# The Dirac four-current and its Gordon decomposition

### 1. At the starting line: what is assumed

One particle of mass $m$ and charge $q$ (for the electron $q=-e$, with $e>0$) is described by a four-component spinor $\psi(\mathbf r,t)$ with $\int\psi^\dagger\psi\,d^3r=1$. It moves in prescribed, real, classical potentials $\Phi$ and $\mathbf A$, with $\mathbf B=\nabla\times\mathbf A$. The particle's own field does not act back on it. Units are SI, $\mathbf p=-i\hbar\nabla$, repeated Cartesian indices are summed, and local identities are asserted where $\psi$ and the potentials are smooth.

The free Hamiltonian is $H_0=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2$. In terms of the Pauli matrices $\boldsymbol\sigma$ we use the representation

$$\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad \beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \boldsymbol\Sigma=\begin{pmatrix}\boldsymbol\sigma&0\\0&\boldsymbol\sigma\end{pmatrix}.$$

Block multiplication with $\sigma_i\sigma_j=\delta_{ij}+i\epsilon_{ijk}\sigma_k$ gives

$$\alpha_i\alpha_j=\delta_{ij}+i\epsilon_{ijk}\Sigma_k,\qquad \alpha_i\beta=-\beta\alpha_i,\qquad \beta\Sigma_k=\Sigma_k\beta,\qquad \beta^2=1. \tag{1}$$

Hence $\beta\Sigma_k$ is Hermitian, $\alpha_i\beta$ is anti-Hermitian, and $i\alpha_i\beta$ is Hermitian.

Two rules follow from $(\psi^\dagger K\psi')^*=\psi'^\dagger K^\dagger\psi$, where $K$ is a constant matrix and $\psi'$ is any spinor. First, $\psi^\dagger K\psi$ is real for Hermitian $K$ and purely imaginary for anti-Hermitian $K$. Second, for Hermitian $K$ and any space or time derivative $\partial$, the two terms of the product rule are complex conjugates, so that

$$\operatorname{Re}\,(\psi^\dagger K\,\partial\psi)=\tfrac12\,\partial(\psi^\dagger K\psi). \tag{2}$$

### 2. At "couple minimally": why no square of the potential appears

Minimal coupling is the premise that the potentials enter through the replacements

$$i\hbar\partial_t\to\Pi=i\hbar\partial_t-q\Phi,\qquad \mathbf p\to\boldsymbol\pi=\mathbf p-q\mathbf A,$$

and through no further term. The free equation $i\hbar\partial_t\psi=H_0\psi$ becomes

$$\Pi\psi=c\,\boldsymbol\alpha\cdot\boldsymbol\pi\,\psi+\beta mc^2\psi. \tag{3}$$

Moving the potentials to the right gives $i\hbar\partial_t\psi=(H_0+H_{\rm int})\psi$ with

$$\boxed{H_{\rm int}=q\Phi-qc\,\boldsymbol\alpha\cdot\mathbf A.} \tag{4}$$

Because $H_0$ is of first degree in $\mathbf p$, the interaction is linear in the potentials. It contains no derivative and acts at each point as a Hermitian matrix.

Under a gauge change $\mathbf A\to\mathbf A+\nabla\Lambda$, $\Phi\to\Phi-\partial_t\Lambda$, let $\psi\to e^{iq\Lambda/\hbar}\psi$. The derivatives of the phase cancel the added terms in $\boldsymbol\pi$ and $\Pi$, so $\boldsymbol\pi\psi$ and $\Pi\psi$ acquire the same phase as $\psi$. Equation (3) keeps its form, and all expressions $\psi^\dagger K\psi$, $\psi^\dagger K\boldsymbol\pi\psi$ and $\psi^\dagger K\,\Pi\psi$ are gauge invariant.

### 3. At "identify the current": what fixes it

We define the charge and current densities as the quantities to which the potentials couple. At fixed $\psi$ and for arbitrary potentials we require

$$\int\psi^\dagger H_{\rm int}\psi\,d^3r=\int(\rho\,\Phi-\mathbf j\cdot\mathbf A)\,d^3r .$$

The coefficients of $\Phi$ and $\mathbf A$ must then agree point by point, and (4) yields

$$\boxed{\rho=q\,\psi^\dagger\psi,\qquad \mathbf j=qc\,\psi^\dagger\boldsymbol\alpha\psi.} \tag{5}$$

Both are real and gauge invariant. To obtain their conservation law, write (3) as

$$\partial_t\psi=-c\,\alpha_i\partial_i\psi-\frac{i}{\hbar}\,(\beta mc^2+H_{\rm int})\psi ,$$

multiply from the left by $2q\psi^\dagger$ and take the real part. The matrix in brackets is Hermitian, so the last term is purely imaginary and drops out. Rule (2) turns the left side into $\partial_t\rho$ and the remaining term into $-\nabla\cdot\mathbf j$:

$$\boxed{\partial_t\rho+\nabla\cdot\mathbf j=0.} \tag{6}$$

The order of the argument matters. Adding a curl to $\mathbf j$ leaves (6) unchanged, so the continuity equation cannot determine the current by itself. The coupling to $\mathbf A$ fixes the divergence-free part as well.

### 4. At "four-current": why the name is earned

With $\gamma^0=\beta$, $\gamma^i=\beta\alpha_i$ and $\bar\psi=\psi^\dagger\beta$, the densities (5) combine into $j^\mu=(c\rho,\mathbf j)=qc\,\bar\psi\gamma^\mu\psi$. We use the Lorentz transformation law of a Dirac spinor: in a frame moving along $x$ with velocity $c\tanh\xi$, the spinor at the same event is $S\psi$, with $S=S^\dagger=\cosh(\xi/2)-\alpha_x\sinh(\xi/2)$. From (1),

$$S^2=\cosh\xi-\alpha_x\sinh\xi,\qquad S\alpha_xS=\alpha_x\cosh\xi-\sinh\xi,\qquad S\alpha_{y,z}S=\alpha_{y,z}.$$

Therefore $c\rho'=c\rho\cosh\xi-j_x\sinh\xi$ and $j_x'=j_x\cosh\xi-c\rho\sinh\xi$, while $j_y$ and $j_z$ are unchanged. This is the transformation of a four-vector, and (6) states that its four-divergence vanishes.

### 5. At "use the Dirac equation once more": the Gordon decomposition

The current (5) contains no derivative. To bring derivatives in, multiply (3) by $\beta$ and solve for the spinor in the mass term, which requires $m\neq0$:

$$\psi=\frac{1}{mc^2}\,\beta\,\bigl(\Pi\psi-c\,\alpha_j\pi_j\psi\bigr). \tag{7}$$

Since $j_i$ is real, it equals $qc\operatorname{Re}(\psi^\dagger\alpha_i\psi)$. Insert (7) for the right-hand spinor and use $-\alpha_i\beta\alpha_j=\beta\delta_{ij}+i\epsilon_{ijk}\beta\Sigma_k$, which follows from (1):

$$j_i=\frac qm\operatorname{Re}(\psi^\dagger\beta\pi_i\psi)+\frac qm\,\epsilon_{ijk}\operatorname{Re}(\psi^\dagger\beta\Sigma_k\,i\pi_j\psi)+\frac{q}{mc}\operatorname{Re}(\psi^\dagger\alpha_i\beta\,\Pi\psi).$$

*The first term* is kept as it stands and is called the convection current.

*In the second term*, $i\pi_j=\hbar\partial_j-iqA_j$. The part with $A_j$ is $i$ times a real number and drops out. By (2) the rest is $(q\hbar/2m)\,\epsilon_{ijk}\partial_j(\psi^\dagger\beta\Sigma_k\psi)$, which is a curl.

*In the third term*, the part with $\Phi$ drops out because $\psi^\dagger\alpha_i\beta\psi$ is purely imaginary. The rest contains the Hermitian matrix $i\alpha_i\beta$, and (2) turns it into $(q\hbar/2mc)\,\partial_t(\psi^\dagger i\alpha_i\beta\psi)$.

Collecting the three terms gives

$$\boxed{\mathbf j=\mathbf j_{\rm conv}+\nabla\times\mathbf M+\partial_t\mathbf P,} \tag{8}$$

$$\mathbf j_{\rm conv}=\frac qm\operatorname{Re}(\psi^\dagger\beta\boldsymbol\pi\psi),\qquad \mathbf M=\frac{q\hbar}{2m}\,\psi^\dagger\beta\boldsymbol\Sigma\psi,\qquad \mathbf P=\frac{q\hbar}{2mc}\,\psi^\dagger i\boldsymbol\alpha\beta\psi. \tag{9}$$

We call $\mathbf M$ the magnetisation, $\mathbf P$ the polarisation, and $\mathbf j_{\rm spin}=\nabla\times\mathbf M$ the spin current. No expansion in $1/c$ or in the potentials has been made. The step (7) does require $\psi$ to solve (3) with the same potentials that appear in $\boldsymbol\pi$ and $\Pi$.

### 6. At the time component: the parts are conserved separately

The same substitution in $\rho=q\operatorname{Re}(\psi^\dagger\psi)$ gives

$$\rho=\frac{q}{mc^2}\operatorname{Re}(\psi^\dagger\beta\,\Pi\psi)+\frac{q}{mc}\operatorname{Re}(\psi^\dagger\alpha_j\beta\,\pi_j\psi).$$

In the last term $A_j$ drops out, again because $\alpha_j\beta$ is anti-Hermitian. The factor $-i\hbar\partial_j$ and rule (2) leave $-\nabla\cdot\mathbf P$, so

$$\rho=\rho_{\rm conv}-\nabla\cdot\mathbf P,\qquad \rho_{\rm conv}=\frac{q}{mc^2}\operatorname{Re}(\psi^\dagger\beta\,\Pi\psi). \tag{10}$$

The charge density $-\nabla\cdot\mathbf P$ and the current $\nabla\times\mathbf M+\partial_t\mathbf P$ obey a continuity equation identically, since derivatives commute and a curl has no divergence. Subtracting that equation from (6) shows that $\partial_t\rho_{\rm conv}+\nabla\cdot\mathbf j_{\rm conv}=0$. By comment 2, each part of (8) and (10) is also gauge invariant. In a stationary state the time-dependent phase cancels in $\mathbf P$, and the term $\partial_t\mathbf P$ vanishes.

### 7. At "to leading order": what is expanded

Separate the rest-energy phase and introduce two-component spinors $u$ and $w$:

$$\psi=e^{-imc^2t/\hbar}\begin{pmatrix}u\\w\end{pmatrix}.$$

Equation (3) becomes the pair

$$\Pi u=c\,\boldsymbol\sigma\cdot\boldsymbol\pi\,w,\qquad (2mc^2+\Pi)\,w=c\,\boldsymbol\sigma\cdot\boldsymbol\pi\,u, \tag{11}$$

and the definitions (5) and (9) read

$$\mathbf j=2qc\operatorname{Re}(u^\dagger\boldsymbol\sigma w),\qquad \mathbf j_{\rm conv}=\frac qm\operatorname{Re}(u^\dagger\boldsymbol\pi u-w^\dagger\boldsymbol\pi w),$$

$$\mathbf M=\frac{q\hbar}{2m}\,(u^\dagger\boldsymbol\sigma u-w^\dagger\boldsymbol\sigma w),\qquad \mathbf P=\frac{q\hbar}{mc}\operatorname{Im}(u^\dagger\boldsymbol\sigma w). \tag{12}$$

Now add a premise: as $c\to\infty$ at fixed $m$, $q$, $\hbar$ and potentials, $u$, $w$ and their derivatives stay bounded. This excludes energies near $-mc^2$, for which the time derivatives would grow as $c^2$. The second equation of (11) then gives

$$w=\frac{\boldsymbol\sigma\cdot\boldsymbol\pi\,u}{2mc}-\frac{\Pi w}{2mc^2}=\frac{\boldsymbol\sigma\cdot\boldsymbol\pi\,u}{2mc}+O(c^{-3}). \tag{13}$$

At finite $c$, the dropped term is small compared with $w$ where $|\Pi w|\ll2mc^2|w|$.

Since $w=O(c^{-1})$, the terms quadratic in $w$ are $O(c^{-2})$. So is $\mathbf P$, which has one factor $w$ and one explicit factor $1/c$. Equations (5) and (8) reduce to $\rho=q\,u^\dagger u+O(c^{-2})$ and

$$\boxed{\mathbf j=\frac qm\operatorname{Re}\bigl[u^\dagger(\mathbf p-q\mathbf A)u\bigr]+\frac{q\hbar}{2m}\,\nabla\times(u^\dagger\boldsymbol\sigma u)+O(c^{-2}).} \tag{14}$$

The spinor in this formula is the two-component $u$. Setting $w=0$ in $\mathbf j=2qc\operatorname{Re}(u^\dagger\boldsymbol\sigma w)$ would give no current at all: the prefactor $c$ compensates the smallness of $w$, and inserting (13) there reproduces (14). This also locates the term $-(q^2/m)\,\mathbf A\,u^\dagger u$, which is explicit in (14) and absent from (5). In (5) it is carried by the dependence of $w$ on $\mathbf A$.

### 8. At "spin current": the moment that it carries

Insert (13) into the first equation of (11). The commutator $[\pi_i,\pi_j]=iq\hbar\,\epsilon_{ijk}B_k$ gives $(\boldsymbol\sigma\cdot\boldsymbol\pi)^2=\pi^2-q\hbar\,\boldsymbol\sigma\cdot\mathbf B$, so to leading order

$$i\hbar\partial_tu=\Bigl[\frac{(\mathbf p-q\mathbf A)^2}{2m}+q\Phi-\frac{q\hbar}{2m}\,\boldsymbol\sigma\cdot\mathbf B\Bigr]u .$$

This is the Pauli equation. Its term $q^2A^2/2m$ and its spin term both arise from the linear coupling (4) when $w$ is eliminated.

For a uniform field take $\mathbf A=\tfrac12\mathbf B\times\mathbf r$. Then $-\int\mathbf j\cdot\mathbf A\,d^3r=-\boldsymbol\mu\cdot\mathbf B$, with

$$\boldsymbol\mu=\tfrac12\int\mathbf r\times\mathbf j\,d^3r. \tag{15}$$

If $r^3\mathbf M$ vanishes at infinity and at the origin, integration by parts gives $\tfrac12\int\mathbf r\times(\nabla\times\mathbf M)\,d^3r=\int\mathbf M\,d^3r$. To leading order the spin current therefore carries the moment $(q/m)\langle\hbar\boldsymbol\sigma/2\rangle$. Written as $g\,(q/2m)$ times the mean spin, this means $g=2$.

### 9. At "for the ground state": solving for the spinor

Take an electron bound to a fixed point nucleus of charge $Ze$, with $\mathbf A=0$ and $q\Phi=-\zeta\hbar c/r$. Here $\zeta=Z\alpha_{\rm f}<1$, and $\alpha_{\rm f}$ is the fine-structure constant. Use spherical coordinates $(r,\theta,\varphi)$ and the constant spinor $\chi=(1,0)^{\mathsf T}$. For the $1s_{1/2}$ state with energy $E$ and angular momentum $+\hbar/2$ along $z$, try

$$u=f\chi,\qquad w=i\eta f\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\chi,\qquad f\propto r^{s-1}e^{-r/a},$$

with real $f$ and constants $\eta$, $s$, $a$. The common factor $e^{-i(E-mc^2)t/\hbar}$ is left unwritten. The field $f\hat{\mathbf r}$ has divergence $f'+2f/r$ and no curl, so (11) becomes

$$\Bigl(E-mc^2+\frac{\zeta\hbar c}{r}\Bigr)f=\hbar c\,\eta\Bigl(f'+\frac{2f}{r}\Bigr),\qquad \Bigl(E+mc^2+\frac{\zeta\hbar c}{r}\Bigr)\eta f=-\hbar c\,f'.$$

Insert $f'/f=(s-1)/r-1/a$. The terms in $1/r$ require $\zeta=\eta(1+s)$ and $\eta\zeta=1-s$. The constant terms require $mc^2-E=\hbar c\,\eta/a$ and $(mc^2+E)\eta=\hbar c/a$. We choose the root $s>0$, for which the mean potential energy is finite, and find

$$s=\sqrt{1-\zeta^2},\qquad \eta=\frac{\zeta}{1+s},\qquad E=s\,mc^2,\qquad a=\frac{\hbar}{mc\,\zeta}.$$

It follows that $(1-\eta^2)/(1+\eta^2)=s$ and $2\eta/(1+\eta^2)=\zeta$. Euler's integral for the gamma function normalises the density $n=\psi^\dagger\psi=(1+\eta^2)f^2$ and gives its moments:

$$n=\frac{2\,(2r/a)^{2s-2}\,e^{-2r/a}}{\pi a^3\,\Gamma(2s+1)},\qquad \langle r\rangle=\frac{(2s+1)a}{2},\qquad \Bigl\langle\frac1r\Bigr\rangle=\frac{1}{sa}. \tag{16}$$

### 10. At "the current is azimuthal": two routes to it

*Directly.* The Pauli product rule gives $\chi^\dagger\boldsymbol\sigma(\boldsymbol\sigma\cdot\hat{\mathbf r})\chi=\hat{\mathbf r}+i\,\hat{\mathbf r}\times\hat{\mathbf z}$. With $\hat{\mathbf z}\times\hat{\mathbf r}=\sin\theta\,\hat{\boldsymbol\varphi}$ we get $u^\dagger\boldsymbol\sigma w=\eta f^2(\sin\theta\,\hat{\boldsymbol\varphi}+i\,\hat{\mathbf r})$. By (12), the imaginary part gives a static radial polarisation $\mathbf P=(q\hbar/2mc)\,\zeta n\,\hat{\mathbf r}$, and the real part gives

$$\mathbf j=j_\varphi\hat{\boldsymbol\varphi},\qquad j_\varphi=qc\,\zeta\,n(r)\sin\theta. \tag{17}$$

*By the Gordon decomposition.* The upper spinor is a real function times a constant spinor and contributes no convection current. The lower spinor is $w=i\eta f\,(\cos\theta,\ e^{i\varphi}\sin\theta)^{\mathsf T}$. Its phase $e^{i\varphi}$ gives $\operatorname{Re}(w^\dagger\mathbf p\,w)=\hbar\eta^2f^2\sin\theta\,\hat{\boldsymbol\varphi}/r$, which enters (12) with a minus sign. Using $\eta^2f^2=(1-s)n/2$ and $\hbar/m=c\zeta a$,

$$j_{{\rm conv},\varphi}=-\frac{(1-s)\,a}{2r}\,j_\varphi. \tag{18}$$

For the magnetisation, $(\boldsymbol\sigma\cdot\hat{\mathbf r})\boldsymbol\sigma(\boldsymbol\sigma\cdot\hat{\mathbf r})=2\hat{\mathbf r}(\boldsymbol\sigma\cdot\hat{\mathbf r})-\boldsymbol\sigma$ gives $w^\dagger\boldsymbol\sigma w=\eta^2f^2(2\cos\theta\,\hat{\mathbf r}-\hat{\mathbf z})$, while $u^\dagger\boldsymbol\sigma u=f^2\hat{\mathbf z}$. With $\hat{\mathbf z}=\cos\theta\,\hat{\mathbf r}-\sin\theta\,\hat{\boldsymbol\theta}$,

$$\mathbf M=\frac{q\hbar}{2m}\,n\,\bigl(s\cos\theta\,\hat{\mathbf r}-\sin\theta\,\hat{\boldsymbol\theta}\bigr).$$

Its curl is azimuthal and equals $[\partial_r(rM_\theta)-\partial_\theta M_r]/r$. Since $(rn)'=(2s-1-2r/a)\,n$,

$$j_{{\rm spin},\varphi}=\Bigl[1+\frac{(1-s)\,a}{2r}\Bigr]j_\varphi. \tag{19}$$

The sum of (18) and (19) is (17), as (8) requires. The convection current runs against the total current, and the spin current exceeds the total by the same amount.

*To leading order.* Both $a$ and $c\zeta=Ze^2/(4\pi\varepsilon_0\hbar)$ are independent of $c$. As $c\to\infty$, therefore, $s\to1$ and $n\to n_0=e^{-2r/a}/(\pi a^3)$. The convection term of (14) vanishes, and its spin term gives $j_0=qc\zeta n_0\sin\theta$. The ratio of the two currents is

$$\frac{j_\varphi}{j_0}=\frac{2\,(2r/a)^{2s-2}}{\Gamma(2s+1)}. \tag{20}$$

It decreases with $r$, passes through 1 at $r_1=(a/2)\,[2/\Gamma(2s+1)]^{1/(2-2s)}$, and diverges as $r\to0$. The condition below (13) fails near the origin too: here $\Pi w/(2mc^2)=\tfrac12(s-1+\zeta^2a/r)\,w$, and the factor multiplying $w$ exceeds 1 inside $r_2=\zeta^2a/(3-s)$.

### 11. At the integrals: circulating current and magnetic moment

The current through a half-plane bounded by the $z$ axis follows from (16) and (17):

$$I=\int_0^\pi\!d\theta\int_0^\infty\! j_\varphi\,r\,dr=\frac{qc\zeta}{2\pi}\Bigl\langle\frac1r\Bigr\rangle=\frac{qc\zeta}{2\pi sa}. \tag{21}$$

Its leading-order value is $I_0=qc\zeta/(2\pi a)$. In (15) the integrand of the $z$ component is $r\sin\theta\,j_\varphi$, and $\sin^2\theta$ averages to $2/3$ over the sphere. Thus $\mu_z=qc\zeta\langle r\rangle/3$, and the same integral over (18) and (19) gives the parts:

$$\mu_z=\frac{q\hbar}{2m}\,\frac{1+2s}{3},\qquad \mu_{\rm conv}=-\frac{q\hbar}{2m}\,\frac{1-s}{3},\qquad \mu_{\rm spin}=\frac{q\hbar}{2m}\,\frac{2+s}{3}. \tag{22}$$

The moment falls short of its leading-order value $q\hbar/2m$ by the fraction $2(1-s)/3$. Half of this shortfall comes from the reduced integral of the magnetisation, and half from the opposing convection current.

### 12. In numbers: hydrogen-like Sn⁴⁹⁺

Take $Z$ = 50, $q=-e$ and the electron mass. The values below belong to the fixed point-nucleus model of comment 9. Its parameters are $\zeta$ = 0.3649, $s$ = 0.9311, $\eta$ = 0.1889 and $a$ = 1.058 pm.

The table evaluates (17)–(20) in the equatorial plane. At other angles $j_\varphi$ is multiplied by $\sin\theta$ and the ratios stay the same. The negative sign means that the current runs along $-\hat{\boldsymbol\varphi}$.

| $r/a$ | $j_\varphi$ (A/m²) | $j_{{\rm conv},\varphi}/j_\varphi$ | $j_{{\rm spin},\varphi}/j_\varphi$ | $j_\varphi/j_0$ |
|---|---|---|---|---|
| 0.01 | −8.95 × 10²⁴ | −3.45 | 4.447 | 1.940 |
| 0.1 | −5.44 × 10²⁴ | −0.345 | 1.345 | 1.412 |
| 1 | −6.55 × 10²³ | −0.0345 | 1.034 | 1.028 |
| 3 | −1.03 × 10²² | −0.0115 | 1.011 | 0.884 |

The Dirac current exceeds the leading-order current in magnitude inside $r_1$ = 1.30 pm and is smaller outside. The first row lies inside $r_2$ = 0.0681 pm, and in that row each of the two opposing Gordon currents is larger in magnitude than their sum.

The Gordon decomposition splits the current (17) into the convection part (18) and the spin part (19); the figure shows all three for $Z$ = 50, divided by the leading-order current $j_0$ so that the angle drops out. Around $r_1$, where $j_\varphi/j_0$ passes through 1, the spin part makes up nearly the whole current. Towards the nucleus the two parts grow with opposite signs, and inside $(1-s)a/2$ = 0.0345$\,a$ even the convection part exceeds the total in magnitude.

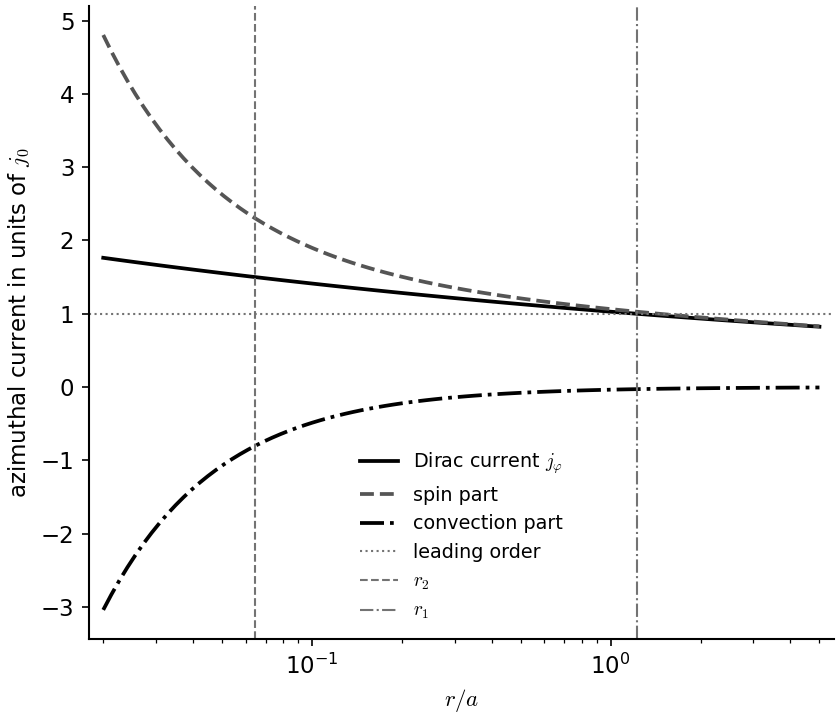

The circulating current (21) is $I$ = −2.83 A, against $I_0$ = −2.64 A. In units of the Bohr magneton $\mu_{\rm B}=e\hbar/2m$, the spin current contributes -0.9770 to the moment (22) and the convection current contributes 0.0230, for a total of -0.9540. The circulating current weights the density with $1/r$ and is 7.40 % larger in magnitude than its leading-order value. The moment weights it with $r$ and is 4.60 % smaller.